# Fermi-level enhancement of metal solubility in a doped layer

**The result.** A silicon crystal has a lightly doped region 1 and a heavily doped layer 2. A dissolved metal acts as a donor with one level. At equilibrium its total concentrations $C_1$ and $C_2$ obey

$$k\equiv\frac{C_2}{C_1}=\frac{1+g\,e^{(\varepsilon_D-\varepsilon_2)/k_BT}}{1+g\,e^{(\varepsilon_D-\varepsilon_1)/k_BT}} .$$

Here $\varepsilon_i$ is the Fermi level in region $i$ and $\varepsilon_D$ the donor level, both measured upward from the local valence band edge. The factor $g=g_+/g_0$ is the degeneracy of the ionized state divided by that of the neutral state. The comments below derive each part of this formula.

**Premises.**

1. The metal atoms are dilute, isolated interstitials, either neutral or singly positive. Pairs with dopant atoms are excluded.
2. Both regions have the same density $N_s$ of interstitial sites and the same free energies $F_0$ and $F_+$ of a neutral and an ionized atom at zero electrostatic potential. These include vibrations but not the degeneracies $g_0$ and $g_+$.
3. Doping shifts the band edges by the electrostatic energy alone: $E_{V,i}=E_V^0-q\psi_i$, with $q>0$ the elementary charge and $\psi_i$ the potential. The band gap is the same in both regions.
4. Atoms and electrons are in equilibrium at one temperature $T$. Each region is taken where its potential is uniform.

## Comment 1: where the chemical potentials come from

Let a region contain $M$ sites, $n_0$ neutral atoms and $n_+$ ions. The number of arrangements, internal states included, is

$$W=\frac{M!}{n_0!\,n_+!\,(M-n_0-n_+)!}\;g_0^{\,n_0}g_+^{\,n_+},$$

and the free energy is $n_0F_0+n_+(F_++q\psi)-k_BT\ln W$. With Stirling's formula $\ln n!\simeq n\ln n-n$ for large numbers, the derivative with respect to $n_0$ is

$$\mu_0=F_0+k_BT\ln\frac{n_0}{g_0(M-n_0-n_+)} .$$

Diluteness replaces $M-n_0-n_+$ by $M$. Dividing numerator and denominator by the volume, and treating $n_+$ in the same way, gives

$$\mu_0=F_0+k_BT\ln\frac{C^0}{g_0N_s},\qquad \mu_+=F_++q\psi+k_BT\ln\frac{C^+}{g_+N_s}.$$

The potential $\psi$ appears in $\mu_+$ and is absent from $\mu_0$, because a neutral atom carries no net charge.

## Comment 2: why the neutral concentration is common

Moving one neutral atom from region 1 to region 2 changes the free energy by $\mu_{0,2}-\mu_{0,1}$. At the minimum this vanishes. Since $F_0$, $g_0$ and $N_s$ agree in the two regions,

$$C_1^0=C_2^0\equiv C^0 .$$

This equality rests on premise 2 as well as on the neutrality of the atom. If $F_0$ differed between the regions, the same condition would give $C_2^0/C_1^0=e^{-(F_{0,2}-F_{0,1})/k_BT}$.

## Comment 3: which way the exponent and the degeneracy go

Ionization turns a neutral atom into an ion and an electron. The electron joins the reservoir, whose electrochemical potential is the Fermi level $E_F$. Equilibrium therefore requires $\mu_0=\mu_++E_F$. Inserting Comment 1 gives

$$k_BT\ln\frac{C^+}{g\,C^0}=F_0-F_+-q\psi-E_F .$$

Define the donor level as $E_D=F_0-F_+-q\psi$. Then

$$\frac{C^+}{C^0}=g\,e^{(E_D-E_F)/k_BT}.$$

Lowering the Fermi level raises the ionized share. The factor $g$ has the ionized degeneracy on top because it multiplies the ratio of ionized to neutral atoms.

## Comment 4: why energies are measured from the local band edge

At equilibrium $E_F$ has one value throughout the crystal. What differs between the regions is the position of the bands relative to it. By Comment 3 and premise 3, $E_D$ and $E_V$ contain the same term $-q\psi$, so

$$\varepsilon_D=E_{D,i}-E_{V,i}=F_0-F_+-E_V^0$$

is common to both regions, whereas $\varepsilon_i=E_F-E_{V,i}$ is not. The exponent becomes $E_{D,i}-E_F=\varepsilon_D-\varepsilon_i$.

The ions need no separate condition. From $\mu_+=\mu_0-E_F$, with $\mu_0$ and $E_F$ uniform, $\mu_+$ is uniform too. Their concentrations differ by

$$\frac{C_2^+}{C_1^+}=e^{(\varepsilon_1-\varepsilon_2)/k_BT}=e^{-q(\psi_2-\psi_1)/k_BT},$$

which is the Boltzmann factor of a positive charge in the potential between the regions. The p$^+$ layer has $\varepsilon_2<\varepsilon_1$, hence $\psi_2<\psi_1$, and it attracts the ions.

## Comment 5: from the two charge states to the total

The total in each region is

$$C_i=C^0+C_i^+=C^0\left[1+g\,e^{(\varepsilon_D-\varepsilon_i)/k_BT}\right].$$

Dividing $C_2$ by $C_1$ cancels $C^0$ and leaves the stated $k$.

## Comment 6: why a segregation ratio is also a solubility ratio

Suppose that a metal-rich phase in contact with the crystal fixes the chemical potential of neutral metal atoms at $\mu_s$. Then $\mu_0=\mu_s$ gives

$$C^0=g_0N_s\,e^{(\mu_s-F_0)/k_BT}$$

in both regions, and $C_1$, $C_2$ are the two solubilities. In a closed crystal without that phase, $C^0$ is set by the total amount of metal instead. Since $C^0$ cancels in Comment 5, $k$ is the same in both cases for the same $\varepsilon_1$ and $\varepsilon_2$.

## Comment 7: how large the enhancement can be

Let $\theta=C^+/(C^0+C^+)$ be the ionized fraction at Fermi level $\varepsilon$. Differentiating the total at fixed $C^0$ gives

$$\frac{d\ln C}{d\varepsilon}=-\frac{1}{k_BT}\,\frac{g\,e^{(\varepsilon_D-\varepsilon)/k_BT}}{1+g\,e^{(\varepsilon_D-\varepsilon)/k_BT}}=-\frac{\theta(\varepsilon)}{k_BT}.$$

Integration from $\varepsilon_1$ to $\varepsilon_2$ yields

$$\ln k=\frac{1}{k_BT}\int_{\varepsilon_2}^{\varepsilon_1}\theta(\varepsilon)\,d\varepsilon .$$

Because $0<\theta<1$, a layer with $\varepsilon_2<\varepsilon_1$ satisfies

$$1<k<e^{(\varepsilon_1-\varepsilon_2)/k_BT}.$$

The upper bound is approached when the metal is almost fully ionized in both regions. When it is almost fully neutral in both, $k$ approaches 1.

## Comment 8: the same law in hole densities

Carrier statistics enter here for the first time. For Boltzmann statistics the hole density is $p_i=N_Ve^{-\varepsilon_i/k_BT}$, with $N_V$ the effective density of states of the valence band. Define $p_D=N_Ve^{-\varepsilon_D/k_BT}$, the hole density at which the Fermi level coincides with the donor level. Then $e^{(\varepsilon_D-\varepsilon_i)/k_BT}=p_i/p_D$ and

$$k=\frac{p_D+g\,p_2}{p_D+g\,p_1},\qquad \frac{p_2}{p_1}-k=\frac{p_D(p_2-p_1)}{p_1(p_D+g\,p_1)} .$$

For $p_2>p_1$ the difference is positive, so the bound of Comment 7 reads $k<p_2/p_1$.

## Comment 9: the hole density is not the boron concentration

Let the boron acceptors, of concentration $N_A$, be fully ionized, and leave the charge of the trace metal out of the neutrality condition. Then $p-n=N_A$. For Boltzmann statistics $np=n_i^2$, with

$$n_i=\sqrt{N_CN_V}\;e^{-E_g/2k_BT},$$

where $N_C$ is the effective density of states of the conduction band and $E_g$ the gap at the temperature $T$. Eliminating $n$ gives $p^2-N_Ap-n_i^2=0$. The product of the two roots is $-n_i^2$, so one root is positive:

$$p=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2}.$$

For $N_A\ll n_i$ this tends to $n_i$. The reference region must then be entered with its intrinsic hole density at the process temperature.

## Comment 10: what reverses for an acceptor-type metal

For a metal that is neutral or singly negative, the ion has $\mu_-=F_--q\psi+k_BT\ln[C^-/(g_-N_s)]$, and capture of an electron requires $\mu_-=\mu_0+E_F$. With $E_A=F_--F_0-q\psi$ this gives

$$\frac{C^-}{C^0}=g_A\,e^{(E_F-E_A)/k_BT},\qquad g_A=\frac{g_-}{g_0}.$$

The neutral concentration is again common, provided that premise 2 holds with $F_-$ in place of $F_+$. Hence, with $\varepsilon_A=E_A-E_V$,

$$k=\frac{1+g_A\,e^{(\varepsilon_2-\varepsilon_A)/k_BT}}{1+g_A\,e^{(\varepsilon_1-\varepsilon_A)/k_BT}} .$$

The energy differences change sign, while the degeneracy ratio remains ionized over neutral. An n$^+$ layer has $\varepsilon_2>\varepsilon_1$ and therefore $k>1$.

## Numerical illustration: interstitial iron and a p$^+$ layer

Take a model of interstitial iron in silicon at $T=$ 973.15 K. The layer contains 10¹⁹ cm$^{-3}$ boron and the lightly doped region 10¹⁵ cm$^{-3}$. The parameters at this temperature are assumed:

- gap $E_g=$ 0.9 eV
- effective densities of states $N_C=$ 2 × 10²⁰ cm$^{-3}$ and $N_V=$ 2 × 10²⁰ cm$^{-3}$
- iron donor level $\varepsilon_D=$ 0.4 eV
- degeneracy ratio $g=$ 0.5

They give $k_BT=$ 0.0839 eV, $n_i=$ 9.34 × 10¹⁷ cm$^{-3}$ and $p_D=$ 1.70 × 10¹⁸ cm$^{-3}$. Comments 9, 8 and 3 then supply the rows of the table in turn.

| Quantity | Region 1 | Layer 2 |
|---|---|---|
| Hole density $p_i$ (cm$^{-3}$) | 9.35 × 10¹⁷ | 1.01 × 10¹⁹ |
| Fermi level $\varepsilon_i$ (eV) | 0.450 | 0.250 |
| $C_i^+/C^0$ | 0.276 | 2.97 |

The enhancement follows from Comment 5:

$$k=\frac{1+C_2^+/C^0}{1+C_1^+/C^0},\qquad\text{with the value}$$

$k=$ 3.11. It lies below the bound $p_2/p_1=$ 10.8, because part of the iron is neutral. Setting $p_1$ equal to the boron concentration of region 1 would give 3.97 instead, an overestimate that comes from omitting the thermally generated holes. In this model, the p$^+$ layer holds 3.11 times as much dissolved iron per unit volume as the lightly doped region.

Comment 8's bound $k<p_2/p_1$ is plotted here together with $k$ against the boron concentration of layer 2, at $T=$ 973.15 K with 10¹⁵ cm$^{-3}$ boron in region 1 and the other parameters as assumed above. Both ratios stay close to 1 while the boron concentration is well below $n_i$. Above $n_i$ both rise, and $k$ remains below the bound.

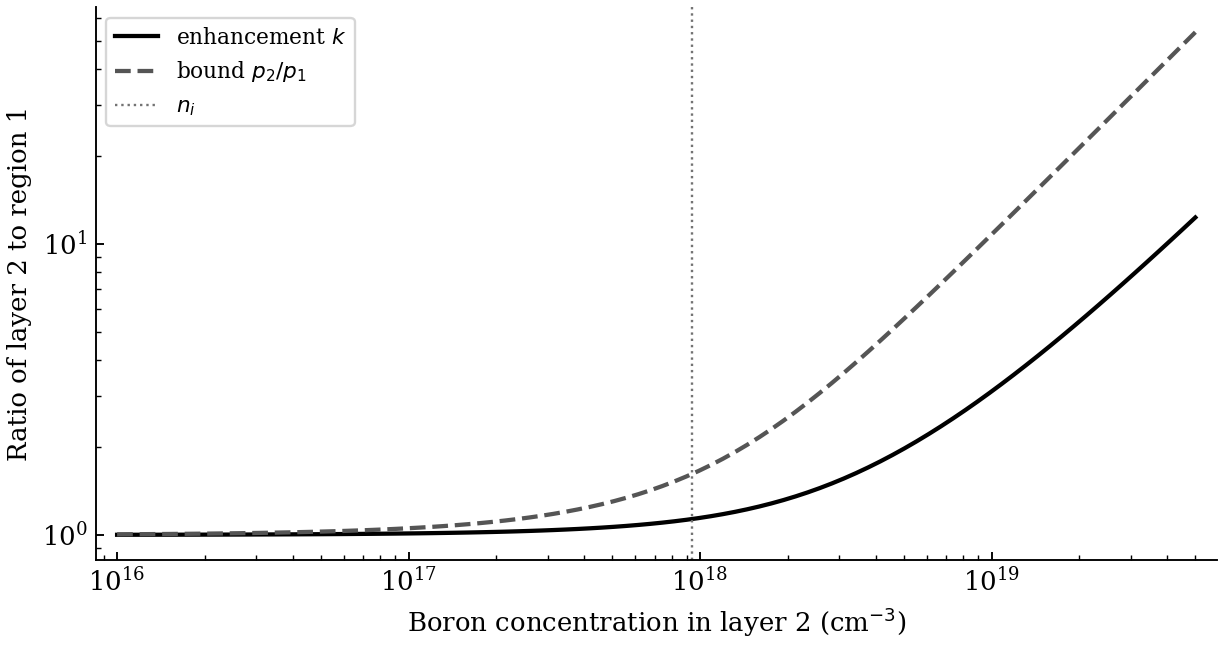

